**Q: fcc or hcp from d-band sums: what do I integrate if I keep the Fermi level fixed?**

I want the energy difference between hcp and fcc stacking for a wiring metal such as Co or Ru. My plan is to freeze the fcc potential, carry it atom by atom into the hcp structure, and compare the d-band sums. Can I keep the fcc Fermi level as the upper limit in both structures? And why may I ignore the relaxation of the potential and the double-counting terms?

**A:**

You can keep the fcc Fermi level, but the integrand must then be (E − E_F) ΔD(E), not E ΔD(E). Below is the calculation with the slip in it, followed by the repair.

**Model and conventions**

Δ means hcp minus fcc, per atom, at equal atomic volume and zero temperature. D(E) counts both spins, and N(E) is its integral from below the band up to E. Energies are measured from the band centre, with x = E/w and −1 ≤ x ≤ 1. The model is a nonmagnetic d band holding 10 electrons:

D_fcc(E) = (20/(πw)) √(1 − x²)
D_hcp(E) = D_fcc(E) [1 + λ(16x⁴ − 12x² + 1)]

The assumed parameters are a half-width w = 3 eV, a structural amplitude λ = 0.02 and a filling of N_e = 7.5 electrons. The energies below therefore belong to this model, not to Co or Ru.

Integrating the densities of states gives

N_fcc(E) = 5 + (10/π) [x√(1 − x²) + arcsin x]
ΔN(E) = −(20λ/(3π)) x(8x² − 3)(1 − x²)^(3/2)

ΔN vanishes at both band edges, so both bands hold 10 electrons. Setting N_fcc(E_F) = N_e gives x_F = 0.404 and E_F = 1.21 eV.

**WRONG ATTEMPT: the result of this section is false**

"The force theorem asks for the change of the occupied eigenvalue sum. The shift of the Fermi level is small, so I leave the upper limit at the fcc value:

ΔE = ∫^{E_F} E ΔD(E) dE = 23.4 meV per atom (WRONG)

The sign is positive, so fcc is the stable structure." (WRONG)

**The symptom**

Move the zero of energy to the bottom of the band. Every level rises by w, and the same integral now gives 90.1 meV. An energy difference between two crystals with equal electron numbers can't do that: a shift c adds cN_e to both band sums and cancels.

Here the shift adds c ΔN(E_F) instead, with ΔN(E_F) = 0.0222 electrons per atom. The attempt has compared N_e electrons in fcc with N_e + ΔN(E_F) electrons in hcp.

**The faulty line**

It is "I leave the upper limit at the fcc value". Conservation of electrons requires, to first order,

δE_F = −ΔN(E_F)/D(E_F)

Moving the limit by δE_F changes the band sum by E_F D(E_F) δE_F = −E_F ΔN(E_F). This is of first order in λ, just like the integral that was kept. A small shift of the limit doesn't make a small contribution here, because the states at the limit carry the energy E_F.

**The mended derivation**

*Step 1: why the band sum suffices.*

Use a local density functional and divide the crystal into atomic regions. Let n₀ and v₀ be the self-consistent fcc density and potential, carried rigidly with their regions into hcp. The occupied hcp states in v₀ have the eigenvalue sum B_hcp and the density n₁. Their kinetic energy is B_hcp − ∫v₀n₁.

Let F be the rest of the total energy: Hartree, exchange-correlation, electron–nucleus and nucleus–nucleus terms. Its derivative with respect to the density is the effective potential v[n]. Then

E_hcp[n₁] = B_hcp − ∫v₀n₁ + F_hcp[n₁]
= B_hcp − ∫v₀n₀ + F_hcp[n₀] + ∫(v_hcp[n₀] − v₀)(n₁ − n₀) + second order in (n₁ − n₀)

Take n₁ − n₀ and v_hcp[n₀] − v₀ to be of first order. The last integral is then of second order. Relaxing n₁ to self-consistency also changes the energy in second order, because the total energy is stationary there at fixed electron number.

For fcc, E_fcc = B_fcc − ∫v₀n₀ + F_fcc[n₀]. The double-counting integral ∫v₀n₀ is the same in both structures, and so are the parts of F inside each region. What remains is

ΔE = ΔB + ΔE_es + second order

where ΔE_es is the change of electrostatic energy between regions. The same argument holds for a region that is rigidly displaced or rotated together with its potential.

In the present model, treat the regions as equal, nonoverlapping spheres with spherical charge. All atoms are equivalent within each structure, so every sphere is neutral. Neutral spherical charges don't interact outside one another, hence ΔE_es = 0.

*Step 2: the band sum at fixed N.*

Write E_F′ = E_F + δE_F for the hcp Fermi level. Integration by parts gives

B_fcc = E_F N_e − ∫^{E_F} N_fcc dE
B_hcp = E_F′ N_e − ∫^{E_F′} N_hcp dE

Subtract:

ΔB = −∫^{E_F} ΔN dE − ∫_{E_F}^{E_F′} [N_hcp(E) − N_e] dE

The bracket vanishes at E_F′. To leading order it is D(E_F)(E − E_F′), and its integral is −½D(E_F)(δE_F)². Therefore, up to third-order terms,

**ΔB = −∫^{E_F} ΔN(E) dE + ½ D(E_F)(δE_F)²**

The first term can also be written as

−∫^{E_F} ΔN dE = ∫^{E_F} E ΔD dE − E_F ΔN(E_F) = ∫^{E_F} (E − E_F) ΔD dE

This is the fixed-Fermi-level form you asked for. A shift of the energy zero moves E and E_F together and drops out.

The quadratic term belongs to the frozen-potential band sum at fixed N. Step 1 has dropped other terms of second order, so the first-order total-energy change is the integral alone.

*Step 3: the model.*

Integrating ΔN gives

−∫^{E_F} ΔN dE = (20λw/(21π)) (1 − x_F²)^(5/2) (1 − 8x_F²)

The contributions per atom are:

• first-order term: −3.56 meV
• Fermi-level shift: δE_F = −11.5 meV
• quadratic term: 0.127 meV
• **band-energy difference: ΔB = −3.43 meV**

As a check, summing each band up to its own Fermi level by direct quadrature gives −3.43 meV. The sign is negative: in this model hcp is the stable structure.

**Size of the error**

With the zero at the band centre, the missing subtraction is

E_F ΔN(E_F) = 27.0 meV per atom

That is 7.6 times the magnitude of the first-order term, and it reverses the predicted stacking. With the zero at the band bottom, the spurious term grows to 93.7 meV. With the zero at E_F it vanishes, and the faulty formula then returns the correct first-order term.

The faulty formula predicts the wrong stacking throughout the interval between the zero crossings of the two curves, and the filling of 7.5 electrons used here lies inside it. Plotted against N_e are ΔB at fixed electron number and the faulty integral with the energy zero at the band centre, both for w = 3 eV and λ = 0.02. Where the curves cross, ΔN(E_F) vanishes and the fixed upper limit does no harm.

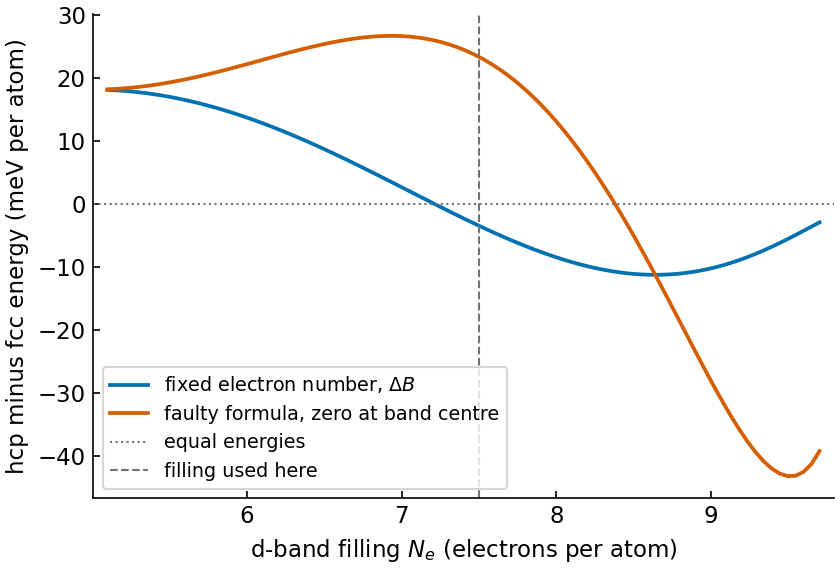

